\section*{Precursor utilisation and mean coverage in a plug-flow reactor}

A dose of precursor enters a chamber at one end. Part of it chemisorbs on the walls and the rest leaves at the other end. Two numbers describe the outcome: the utilisation $U$, which is the fraction of the admitted molecules that chemisorb, and the mean coverage $\bar\theta$ left on the walls. For plug flow and irreversible Langmuir uptake both follow from one function of two dimensionless groups,
\begin{equation}
W(q,z)=q+z-\ln\!\left(e^{q}+e^{z}-1\right),\qquad U=\frac{W}{q},\qquad \bar\theta=\frac{W}{z}=\frac{Uq}{z}.
\label{result}
\end{equation}
Here $q$ measures the dose and $z$ the reactor length. Both are defined below, and \eqref{result} is then derived twice.

\subsection*{Model and conventions}

Let $x$ run from the inlet ($x=0$) to the outlet ($x=L$). The gas moves at constant velocity $u$ and its precursor concentration $c(x,t)$ is uniform over the cross-section. Axial diffusion is left out of the model. The reactive wall area per gas volume is $s$. A saturated wall holds $N_s$ precursor molecules per area, and $\theta(x,t)$ is the fraction of this capacity that is filled. The wall starts bare. With a rate constant $k$ (volume per time), irreversible Langmuir uptake and the precursor balance read
\begin{equation}
\frac{\partial\theta}{\partial t}=kc(1-\theta),\qquad
\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial x}=-sN_s\,kc(1-\theta).
\label{balance}
\end{equation}
The inlet concentration is $c_0$ for $0<t<t_d$ and zero otherwise. Coverage and utilisation are evaluated after the end of the pulse has left the chamber.

Measure time at each position from the arrival of the pulse front, $\tau=t-x/u$. At fixed $\tau$ the left side of the gas balance becomes $u\,\partial c/\partial x$, because the two terms in $\partial c/\partial\tau$ cancel. Every position is exposed during the same interval $0<\tau<t_d$. Define
\begin{equation}
y=\frac{c}{c_0},\quad a=kc_0\tau,\quad b=\frac{ksN_s x}{u},\quad q=kc_0t_d,\quad z=\frac{ksN_sL}{u}.
\label{groups}
\end{equation}
Then \eqref{balance} becomes
\begin{equation}
\frac{\partial\theta}{\partial a}=y(1-\theta),\qquad \frac{\partial y}{\partial b}=-y(1-\theta),
\label{scaled}
\end{equation}
with $\theta=0$ at $a=0$ and $y=1$ at $b=0$.

The same pair arises in clock time when $c_0\ll sN_s$. With $a=kc_0t$ the gas balance is
\begin{equation}
\varepsilon\frac{\partial y}{\partial a}+\frac{\partial y}{\partial b}=-y(1-\theta),\qquad \varepsilon=\frac{c_0}{sN_s},
\end{equation}
and the limit $\varepsilon\to0$ at fixed $q$ and $z$ removes the first term. The ratio of transit time to dose time is $(L/u)/t_d=\varepsilon z/q$, so in this limit the delay between clock time and local time vanishes relative to the dose. With local time, \eqref{scaled} holds without a condition on $\varepsilon$.

Per unit of flow cross-section, $c_0ut_d$ molecules enter and $sN_sL\bar\theta$ stay on the walls. Hence
\begin{equation}
U=\frac{sN_sL\,\bar\theta}{c_0ut_d}=\frac{z}{q}\,\bar\theta .
\label{budget}
\end{equation}
This is the link between the two performance figures. It remains to find one of them.

\subsection*{Route 1: follow the exposure down the reactor}

The idea is to replace the gas history at a point by its time integral. Define the scaled exposure
\begin{equation}
E(a,b)=\int_0^a y(a',b)\,da'.
\end{equation}

\textbf{Step 1: coverage from exposure.} At fixed $b$ the first equation of \eqref{scaled} integrates to $-\ln(1-\theta)=E$, so
\begin{equation}
\theta=1-e^{-E}.
\label{thetaE}
\end{equation}

\textbf{Step 2: loss of exposure with length.} The two equations of \eqref{scaled} give $\partial y/\partial b=-\partial\theta/\partial a$. Integrate this over the dose, starting from a bare wall:
\begin{equation}
\frac{\partial E}{\partial b}=-\theta=-(1-e^{-E}),\qquad E(a,0)=a.
\label{Eode}
\end{equation}
At fixed $a$ this is an ordinary differential equation in $b$.

\textbf{Step 3: solve it.} Multiply numerator and denominator of $1/(1-e^{-E})$ by $e^E$ and separate the variables:
\begin{equation}
\int_a^{E}\frac{e^{E'}}{e^{E'}-1}\,dE'=-b
\quad\Longrightarrow\quad
e^{E}=1+(e^{a}-1)e^{-b}.
\label{Esol}
\end{equation}

\textbf{Step 4: count what leaves.} The inlet exposure is $q$ and the outlet exposure is $E(q,z)$. At constant $u$ their ratio is the fraction of the dose that leaves unused, so
\begin{align}
U&=1-\frac{E(q,z)}{q}
=\frac{q-\ln\!\left[e^{-z}(e^{z}+e^{q}-1)\right]}{q}\nonumber\\
&=\frac{q+z-\ln(e^{q}+e^{z}-1)}{q}.
\end{align}
Equation \eqref{budget} then gives $\bar\theta=Uq/z$, which completes \eqref{result}.

The route also supplies the coverage profile. Insert \eqref{Esol} into \eqref{thetaE}:
\begin{equation}
\theta(a,b)=\frac{e^{a}-1}{e^{a}+e^{b}-1}.
\label{profile}
\end{equation}

\subsection*{Route 2: linearise the equation for total uptake}

The second method solves for the accumulated uptake as a function of dose and length together. It uses neither the exposure nor the profile found above. Define
\begin{equation}
W(a,b)=\int_0^b\theta(a,b')\,db'.
\end{equation}

\textbf{Step 1: the two slopes.} By definition $\partial W/\partial b=\theta$. Differentiation with respect to dose, followed by \eqref{scaled}, gives
\begin{equation}
\frac{\partial W}{\partial a}=\int_0^b y(1-\theta)\,db'=-\int_0^b\frac{\partial y}{\partial b'}\,db'=1-y.
\end{equation}

\textbf{Step 2: one equation for $W$.} Since $\partial^2W/\partial a\,\partial b=\partial\theta/\partial a=y(1-\theta)$,
\begin{equation}
\frac{\partial^2W}{\partial a\,\partial b}=\left(1-\frac{\partial W}{\partial a}\right)\left(1-\frac{\partial W}{\partial b}\right),\qquad W(0,b)=W(a,0)=0.
\label{Wpde}
\end{equation}
The boundary values say that a zero dose or a zero length gives zero uptake.

\textbf{Step 3: remove the nonlinearity.} Put $P=a+b-W$. Its slopes are $\partial P/\partial a=y$ and $\partial P/\partial b=1-\theta$, and \eqref{Wpde} becomes $P_{ab}=-P_aP_b$, where subscripts denote derivatives. Therefore
\begin{equation}
\frac{\partial^2 e^{P}}{\partial a\,\partial b}=e^{P}\left(P_{ab}+P_aP_b\right)=0.
\label{linear}
\end{equation}

\textbf{Step 4: fit the boundaries.} Equation \eqref{linear} has the general solution $e^P=f(a)+g(b)$. On the boundaries $e^{P(a,0)}=e^a$ and $e^{P(0,b)}=e^b$. Thus $f(a)+g(0)=e^a$, $f(0)+g(b)=e^b$ and $f(0)+g(0)=1$. Add the first two and subtract the third:
\begin{equation}
e^{P}=e^{a}+e^{b}-1,\qquad W=a+b-\ln(e^{a}+e^{b}-1).
\end{equation}
At $a=q$ and $b=z$ the mean coverage is $\bar\theta=W(q,z)/z$ by the definition of $W$, and \eqref{budget} gives $U=W(q,z)/q$. This is \eqref{result} again.

The symmetry $W(q,z)=W(z,q)$ has its origin in \eqref{Wpde}: both the equation and its boundary values keep their form when $a$ and $b$ are exchanged. The symmetry belongs to $W$. The utilisation and the mean coverage change places under the exchange, because one is $W/q$ and the other $W/z$.

\subsection*{Two limits that guide a recipe}

For a short reactor, $z\to0$ at fixed $q$, expansion of the logarithm gives
\begin{equation}
\bar\theta\to1-e^{-q},\qquad U\to\frac{z}{q}\left(1-e^{-q}\right).
\end{equation}
The wall then saturates as if it saw the inlet gas everywhere, and the utilisation is proportional to length. For a small dose, $q\to0$ at fixed $z$, the symmetry gives $U\to1-e^{-z}$. This is the largest utilisation at the given $z$: the instantaneous utilisation is
\begin{equation}
1-y(a,z)=\frac{e^z-1}{e^a+e^z-1},
\end{equation}
which falls as the dose proceeds, and $U$ is its average over the dose.

To design a dose for a chosen mean coverage, set $W=z\bar\theta$ and solve for $q$. Exponentiation gives $e^{q}e^{z(1-\bar\theta)}=e^q+e^z-1$, hence
\begin{equation}
q=\ln\frac{e^{z}-1}{e^{z(1-\bar\theta)}-1}.
\label{design}
\end{equation}

\subsection*{Worked example: a TEMAZr dose in a short chamber}

Consider a model of tetrakis(ethylmethylamido)zirconium, TEMAZr, between two reactive parallel plates. The side walls are left out, so $s=2/h$ for a gap $h$. Let a molecule that strikes a bare site region stick with probability $\beta_0$, and let the gas at the wall keep a Maxwell distribution. The impingement rate per area is $c\bar v/4$, so
\begin{equation}
k=\frac{\beta_0\bar v}{4N_s},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},\qquad c_0=\frac{p_0}{k_BT}.
\end{equation}
Here $m$ is the molecular mass, $T$ the temperature of gas and wall, and $p_0$ the precursor partial pressure at the inlet.

The conditions are $T=$ 523 K, $m=$ 323.6 amu, $h=$ 5 mm, $L=$ 0.3 m, $u=$ 10 m/s, $p_0=$ 0.2 Pa and $t_d=$ 3 s. The assumed surface parameters are $\beta_0=$ 0.001 and $N_s=$ 2 × 10¹⁸ m$^{-2}$. All results below belong to this model.

The mean speed is 185 m/s and the inlet concentration is 2.77 × 10¹⁹ m$^{-3}$. The groups are
\begin{itemize}
\item dose: $q=$ 1.92;
\item length: $z=$ 0.555;
\item concentration ratio: $\varepsilon=c_0/(sN_s)=$ 0.0346.
\end{itemize}
The transit time is 0.0100 of the dose time. Equation \eqref{result} gives $W=$ 0.452, a utilisation $U=$ 0.235 and a mean coverage $\bar\theta=$ 0.814. By \eqref{profile} the coverage runs from 0.854 at the inlet to 0.770 at the outlet.

Equation \eqref{design} turns coverage targets into dose times at the same $c_0$ and $u$:

\begin{center}
\begin{tabular}{ccccc}
\hline
target $\bar\theta$ & $q$ & $t_d$ (s) & $U$ & outlet $\theta$\\
\hline
0.5 & 0.841 & 1.31 & 0.330 & 0.431\\
0.8 & 1.84 & 2.88 & 0.241 & 0.753\\
0.95 & 3.27 & 5.11 & 0.161 & 0.936\\
0.99 & 4.89 & 7.64 & 0.112 & 0.987\\
\hline
\end{tabular}
\end{center}

From the first row to the last the dose time grows by a factor of 5.81, while the mean coverage grows by a factor of 1.98. The utilisation falls by the ratio of these two factors, as \eqref{budget} requires.

Choosing a dose time for a target coverage, the step made with \eqref{design}, is illustrated by plotting $\bar\theta$ and $U$ against $t_d$ at fixed $z=$ 0.555 and $c_0=$ 2.77 × 10¹⁹ m$^{-3}$. As the dose lengthens, the mean coverage levels off towards full saturation while the utilisation keeps falling. The curves cross at $t_d=$ 0.866 s, where $q=z$.

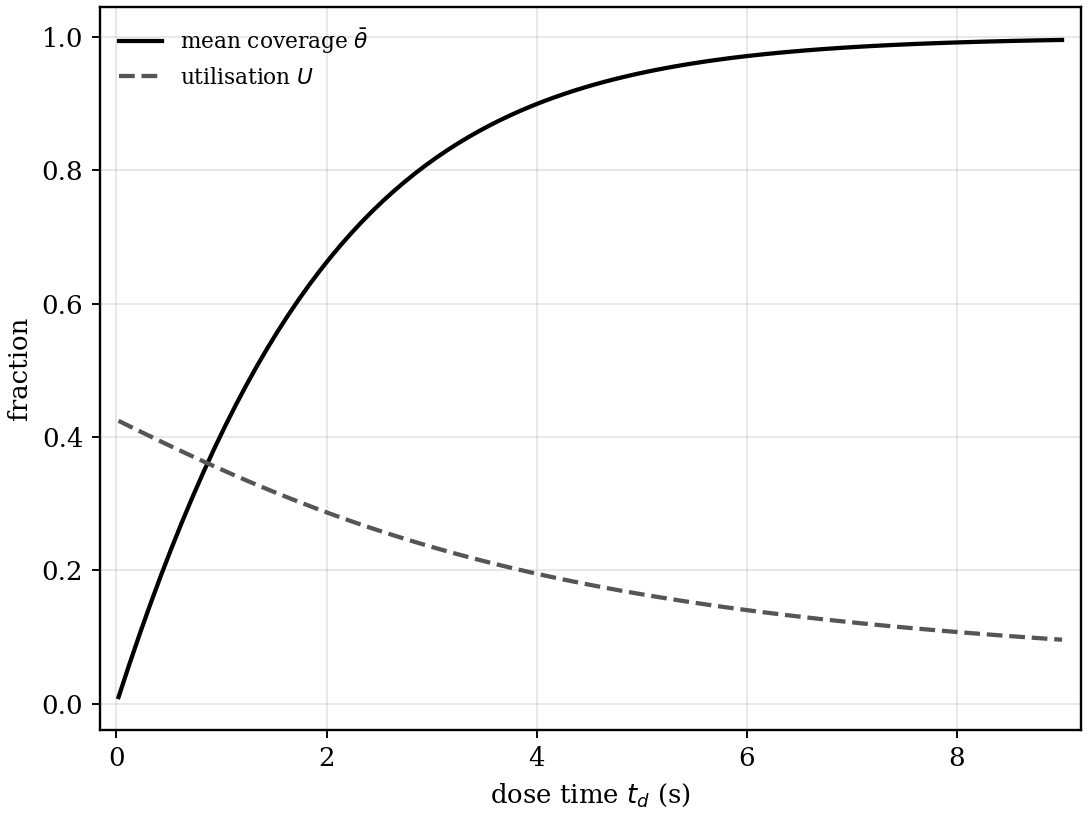

\subsection*{What each route assumes}

Both routes rest on \eqref{scaled}: plug flow at constant $u$, a uniform cross-section, no axial diffusion, no desorption, and constant $k$, $s$ and $N_s$. Both also allow an inlet concentration $c_{\rm in}(t)$ that varies during the pulse. Define $y=c/c_{\rm in}$ and $a=k\int_0^\tau c_{\rm in}\,d\tau'$; then \eqref{scaled} is unchanged and $q$ is the full integral. The routes differ in what they ask of the surface kinetics.

\textbf{Route 1} needs a rate that is a product of concentration and a function of coverage, $\partial\theta/\partial a=y\,\phi(\theta)$, together with the matching loss from the gas. Coverage is then a function of exposure, $\theta=G(E)$, and \eqref{Eode} becomes $\partial E/\partial b=-G(E)$. Take $\phi=(1-\theta)^2$ as an example. Then $G=E/(1+E)$, and separation gives
\begin{equation}
E+\ln E=q+\ln q-z,\qquad U=1-\frac{1}{q}\,\mathcal W\!\left(q\,e^{q-z}\right),
\end{equation}
where $E$ is the outlet exposure and $\mathcal W$ is the principal branch of the Lambert function, defined by $\mathcal W e^{\mathcal W}=\xi$ for argument $\xi$. With the example's $q$ and $z$ this law gives $U=$ 0.183, below the Langmuir value 0.235. The order follows from $e^E>1+E$, which makes $E/(1+E)$ smaller than $1-e^{-E}$.

\textbf{Route 2} uses the linear factor $1-\theta$. With $\phi=(1-\theta)^2$ one finds $P_{ab}=-P_aP_b^2$, and the bracket in \eqref{linear} becomes $P_aP_b(1-P_b)$. This is nonzero wherever $y>0$ and $0<\theta<1$, so the substitution no longer linearises the problem. In return, Route 2 takes in a wall with initial coverage $\theta_0(b)$ through its boundary values alone. Let $P_0(b)=\int_0^b(1-\theta_0)\,db'$. Keep $P_a=y$ and $P_b=1-\theta$; then
\begin{equation}
e^{P}=e^{a}+e^{P_0(b)}-1,\qquad W_{\rm new}=a+P_0-P,
\label{initial}
\end{equation}
where $W_{\rm new}$ is the uptake added by the present dose. For uniform $\theta_0$ this is $W\bigl(a,(1-\theta_0)b\bigr)$.

\subsection*{Exercises with solutions}

\textbf{1. Outlet target.} Find the dose that brings the outlet coverage, rather than the mean, to 0.95.

\emph{Solution.} Set $\theta(q,z)=\theta_L$ in \eqref{profile} and solve:
\begin{equation}
q=\ln\!\left(1+\frac{\theta_L}{1-\theta_L}\,e^{z}\right).
\end{equation}
In the example $q=$ 3.53, or $t_d=$ 5.51 s. A mean of 0.95 took 5.11 s.

\textbf{2. Slower flow.} Halve $u$ at fixed $c_0$ and $t_d=$ 3 s. What happens to $U$ and $\bar\theta$?

\emph{Solution.} The dose group $q$ stays and $z$ doubles. The utilisation rises from 0.235 to 0.442, and the mean coverage falls from 0.814 to 0.765. The signs follow from $\partial W/\partial z=\theta>0$ and from the decrease of $\theta$ with $b$ in \eqref{profile}.

\textbf{3. Split dose.} Split a dose $q$ into pulses $q_1$ and $q_2=q-q_1$, with a purge between them that removes all gas-phase precursor. Does the total uptake change?

\emph{Solution.} The first pulse leaves $P_0(b)=\ln(e^{q_1}+e^b-1)-q_1$. Equation \eqref{initial} with $a=q_2$ and $b=z$ gives
\begin{equation}
W_{\rm new}=q_2+\ln(e^{q_1}+e^{z}-1)-\ln(e^{q_1+q_2}+e^{z}-1).
\end{equation}
Add $W(q_1,z)$: the middle logarithm cancels and the sum is $W(q_1+q_2,z)$. Under the stated premises the split leaves total uptake, utilisation and mean coverage unchanged.